## Problem

A polycrystalline diamond film has grains with (111) surfaces, type 1, and grains with (100) surfaces, type 2. Their area fractions are $f_1$ and $f_2=1-f_1$, both nonzero. A pad slides over the film at speed $V$ under mean pressure $p$. Find the relief $h=z_1-z_2$ between the grain types, its scaling, its limits with their leading corrections, and the crossovers.

**Premises and conventions**

- Heights $z_i$ point out of the film and are uniform within each type.
- Removal follows Preston's law, $\dot z_i=-K_iVp_i$, with constant $K_i>0$ and local pressure $p_i$.
- The pad is a bed of independent springs of stiffness $s$ (pressure per unit compression). With pad reference height $z_p$, $p_i=s(z_i-z_p)$ in contact and $p_i=0$ otherwise.
- Load balance requires $f_1p_1+f_2p_2=p$.
- The grains are rigid, except in part (d).

## (a) Steady relief and relaxation rate

With both types in contact, load balance gives $z_p=f_1z_1+f_2z_2-p/s$. Hence

$$p_1=p+sf_2h,\qquad p_2=p-sf_1h .$$

Subtracting the two removal laws gives

$$\dot h=-V\left[(K_1-K_2)p+s\Lambda h\right],\qquad \Lambda=f_1K_2+f_2K_1 .$$

The solution is $h=h_\infty+(h_0-h_\infty)e^{-\Gamma t}$, where $h_0$ is the initial relief and

$$\boxed{h_\infty=\frac{p}{s}\,\frac{K_2-K_1}{f_1K_2+f_2K_1},\qquad \Gamma=Vs\,(f_1K_2+f_2K_1)}$$

The type removed more slowly at equal pressure stands proud. In the steady state $p_1=pK_2/\Lambda$ and $p_2=pK_1/\Lambda$. Both are positive, so the contact assumption is consistent. Both types then recede at the common rate

$$v_\infty=\frac{VpK_1K_2}{\Lambda},$$

and the depth removed at this rate in one relaxation time is $v_\infty/\Gamma=pK_1K_2/(s\Lambda^2)$, independent of $V$.

## (b) Dimensional analysis

The equations never compare a vertical length with a horizontal one, so the two count as separate dimensions, alongside time and pressure. The eight quantities $h,h_0,t,p,s,V,K_1,K_2$ then form four groups:

$$H=\frac{sh}{p},\qquad H_0=\frac{sh_0}{p},\qquad \tau=VsK_2t,\qquad \rho=\frac{K_1}{K_2}.$$

The fraction $f_1$ is a fifth, already dimensionless, parameter. The steady state depends on two of these:

$$H_\infty=\frac{1-\rho}{f_1+f_2\rho}.$$

Thus $h_\infty\propto p/s$, and $h_\infty$ does not depend on $V$. Multiplying both Preston constants by one factor leaves $h_\infty$ unchanged and multiplies $\Gamma$ by that factor.

## (c) Limits in removal contrast and area fraction

Put $\delta=1-\rho$. Three equivalent forms are expanded as geometric series:

$$H_\infty=\frac{\delta}{1-f_2\delta}=\frac{1-\rho}{f_1(1+f_2\rho/f_1)}=\frac{\delta}{\rho+f_1\delta}.$$

The first serves $\delta\to0$ and $f_2\to0$, the second $\rho\to0$, the third $f_1\to0$. Exchanging the grain labels and reversing the sign of $h$ gives $\rho\to\infty$. In this part a crossover is the point where the first correction equals the leading term in size.

| Limit | Leading term and first correction | Crossover |
|---|---|---|
| $\rho\to1$ | $\delta+f_2\delta^2$ | none for $0<\rho<1$ |
| $\rho\to0$ | $1/f_1-\rho/f_1^2$ | $\rho=f_1$ |
| $\rho\to\infty$ | $-1/f_2+1/(f_2^2\rho)$ | $\rho=1/f_2$ |
| $f_1\to0$, $\rho<1$ | $\delta/\rho-f_1\delta^2/\rho^2$ | $f_1=\rho/\delta$, below 1 if $\rho<1/2$ |
| $f_2\to0$, $\rho<1$ | $\delta+f_2\delta^2$ | none for $0<f_2<1$ |

The relief saturates at strong contrast. As $\rho\to0$, $p_2\to0$ and $p_1\to p/f_1$: type 1 carries the whole load, and the pad compression $p/(sf_1)$ sets the relief.

The relative shortfalls of the two-term forms follow by dividing them by $H_\infty$:

$$\epsilon_{\rho\to1}=f_2^2\delta^2,\qquad \epsilon_{\rho\to0}=\frac{f_2\rho^2}{f_1^2(1-\rho)}.$$

## (d) Limits in time, speed and pad stiffness

**Short times.** For an initially flat film, $h_0=0$, and $\Gamma t\ll1$,

$$h=pV(K_2-K_1)t\left(1-\tfrac12\Gamma t+\dots\right).$$

The leading term does not contain $s$: the pad has not yet redistributed the load.

**Long times.** For $\Gamma t\gg1$, $h=h_\infty(1-e^{-\Gamma t})$ approaches $h_\infty$ with an exponentially small correction. The two leading forms meet at $\Gamma t=1$. At fixed polishing time $t$ this places the crossovers at

$$s_t=\frac{1}{V\Lambda t},\qquad V_t=\frac{1}{s\Lambda t}.$$

**Very stiff pad.** Now let the grains be elastic columns of thickness $d$, clamped laterally and resting on a rigid base. Let $h$ denote the relief of the unloaded film. A column has stiffness $k_i=M_i/d$, where $M_i$ is the modulus for uniaxial strain along the surface normal. For a cubic crystal

$$M_2=C_{11},\qquad M_1=\frac{C_{11}+2C_{12}+4C_{44}}{3}.$$

Pad and column act in series, so $h=p_1(1/s+1/k_1)-p_2(1/s+1/k_2)$. Steady removal still requires $K_1p_1=K_2p_2$, and the load balance is unchanged. The steady pressures of part (a) therefore remain, and

$$h_\infty=\frac{p}{\Lambda}\left[\frac{K_2-K_1}{s}+\frac{K_2}{k_1}-\frac{K_1}{k_2}\right].$$

For $K_2>K_1$ and $K_2/k_1>K_1/k_2$, define

$$s_e=\frac{K_2-K_1}{K_2/k_1-K_1/k_2}.$$

- For $s\ll s_e$, the rigid-grain result is multiplied by $1+s/s_e$.
- For $s\gg s_e$, the relief tends to the plateau $h_e=(p/\Lambda)(K_2/k_1-K_1/k_2)$, multiplied by $1+s_e/s$.

Solving the series relation and the load balance for $p_1,p_2$ at given $h$ and inserting them in the removal laws gives the relaxation rate

$$\Gamma_e=\frac{V\Lambda}{1/s+f_2/k_1+f_1/k_2}.$$

If $s_t\ll s_e$ and $s_t\ll k_1,k_2$, then $\Gamma_e t\ll1$ for $s\ll s_t$ and $\Gamma_e t\gg1$ for $s\gg s_t$. The relief of an initially flat film after time $t$ then has three ranges in $s$: independent of $s$ below $s_t$, proportional to $1/s$ between $s_t$ and $s_e$, and constant above $s_e$.

## (e) Limits in pressure for a rough start

Take rigid grains, $K_2>K_1$ and $h_0>0$. Type 2 touches the pad if $p_2>0$, that is, if $h<p/(sf_1)$. Contact at the start therefore requires

$$p>p_c=sf_1h_0 .$$

**Low pressure, $p<p_c$.** At first type 1 carries everything, $p_1=p/f_1$, and $h$ falls linearly at rate $VK_1p/f_1$ until $h=p/(sf_1)$. This takes

$$t_1=\frac{f_1h_0}{VK_1p}\left(1-\frac{p}{p_c}\right).$$

At the end of this stage $h-h_\infty=pK_1/(sf_1\Lambda)$. Exponential relaxation to $h=(1+\eta)h_\infty$ then takes

$$t_2=\frac1\Gamma\ln\frac{K_1}{\eta f_1(K_2-K_1)},$$

provided the logarithm is positive. Since $t_2$ does not depend on $p$, the total time scales as $1/p$ for $p\to0$, and its first correction is the constant $t_2-1/(VK_1s)$.

**High pressure.** The initial relief equals the steady relief at

$$p_0=\frac{sh_0\Lambda}{K_2-K_1}>p_c .$$

Above $p_0$ polishing increases the relief, with initial rate $pV(K_2-K_1)(1-p_0/p)$. For $p\gg p_0$ the leading rate is that of a flat start.

## (f) Numbers for the diamond film

The conditions are $p=$ 30 kPa, $V=$ 1 m/s, $f_1=$ 0.4, $d=$ 10 µm, $h_0=$ 50 nm for the rough start, a polishing time of 3600 s for the flat start, and $\eta=$ 0.1.

The assumed model parameters are $K_1=$ 2 × 10⁻¹⁶ Pa⁻¹ for (111), $K_2=$ 6 × 10⁻¹⁶ Pa⁻¹ for (100), and $s=$ 10 kPa/nm. The order $K_1<K_2$ is part of this assumption. The results below are therefore those of the model film.

The elastic constants at 300 K are $C_{11}=$ 1079 GPa, $C_{12}=$ 124 GPa and $C_{44}=$ 578 GPa (compiled values, Ioffe Institute). They give $M_1=$ 1213 GPa.

| Quantity | Value |
|---|---|
| Contrast $\rho$ | 0.333 |
| Scaled steady relief $H_\infty$ | 1.11 |
| Steady relief $h_\infty$, rigid grains | 3.33 nm |
| Relaxation time $1/\Gamma$ | 278 s |
| Steady removal rate $v_\infty$ | 0.0100 nm/s |
| Depth removed in one relaxation time | 2.78 nm |
| Time crossover $s_t$ | 0.772 kPa/nm |
| Speed crossover $V_t$ | 0.0772 m/s |
| Elastic crossover $s_e$ | 1.29 × 10⁵ kPa/nm |
| Elastic plateau $h_e$ | 2.58 × 10⁻⁴ nm |
| Contact pressure $p_c$ | 200 kPa |
| Pressure $p_0$ | 450 kPa |
| Linear stage $t_1$ | 2830 s |
| Exponential stage $t_2$ | 702 s |

**Contrast.** The two-term form for $\rho\to1$ falls short by a fraction 0.160, and the form for $\rho\to0$ by 0.625. The weak-contrast form is the closer one here, although $\rho<f_1$.

**Stiffness.** The order $s_t<s<s_e$, with $s_t\ll k_1,k_2$, places the flat start in the $1/s$ range. Grain elasticity changes the steady relief by the fraction $s/s_e=$ 7.73 × 10⁻⁵, so pad compliance sets it.

The three stiffness ranges derived in part (d) appear in the relief of the initially flat film, plotted against $s$ for elastic and for rigid grains after 3600 s at $p=$ 30 kPa and $V=$ 1 m/s, with $f_1$, $d$, the Preston constants and the elastic constants held at the values above. The relief is flat below $s_t$ and falls as $1/s$ between $s_t$ and $s_e$. Above $s_e$ the elastic grains level off at the plateau $h_e$, while the relief of rigid grains keeps falling.

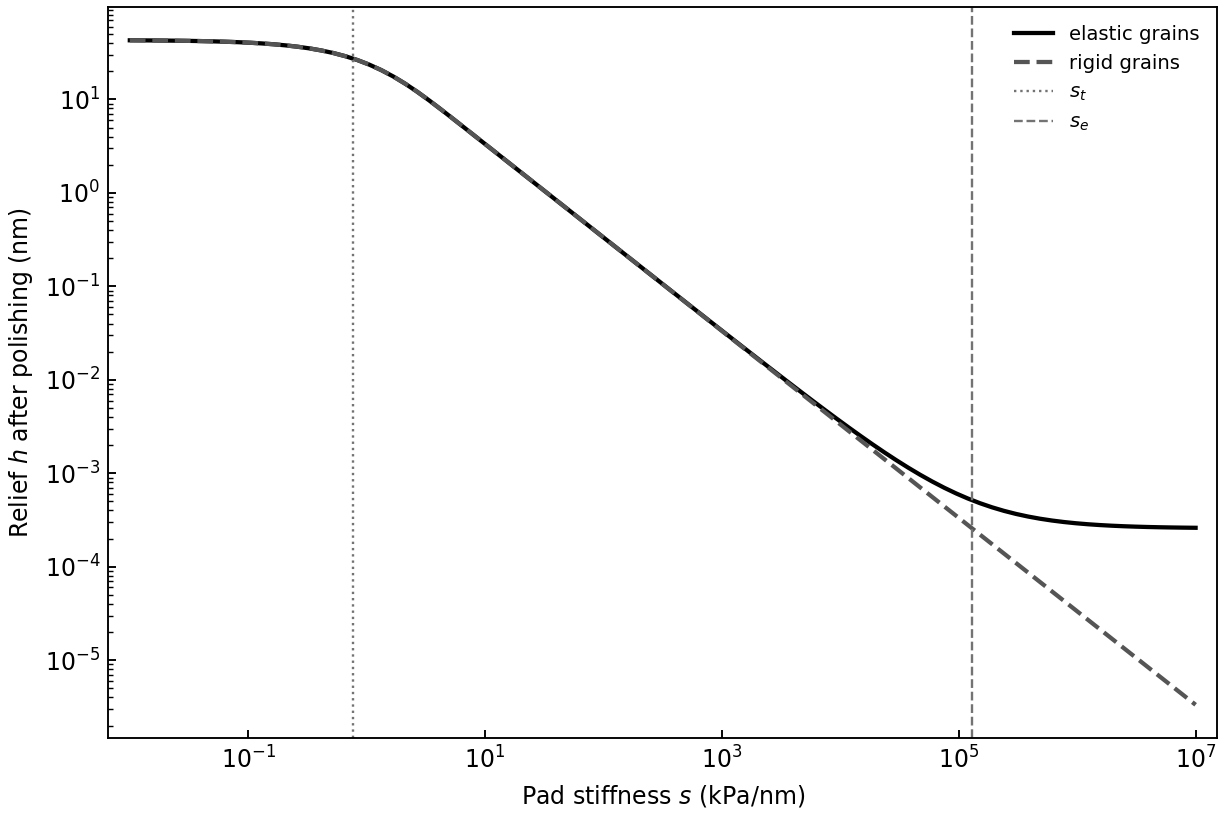

**Pressure.** Since $p<p_c$, the rough start begins with the pad on the (111) grains alone. Reaching $(1+\eta)h_\infty$ takes $t_1+t_2=$ 3530 s, and the linear stage is the longer part.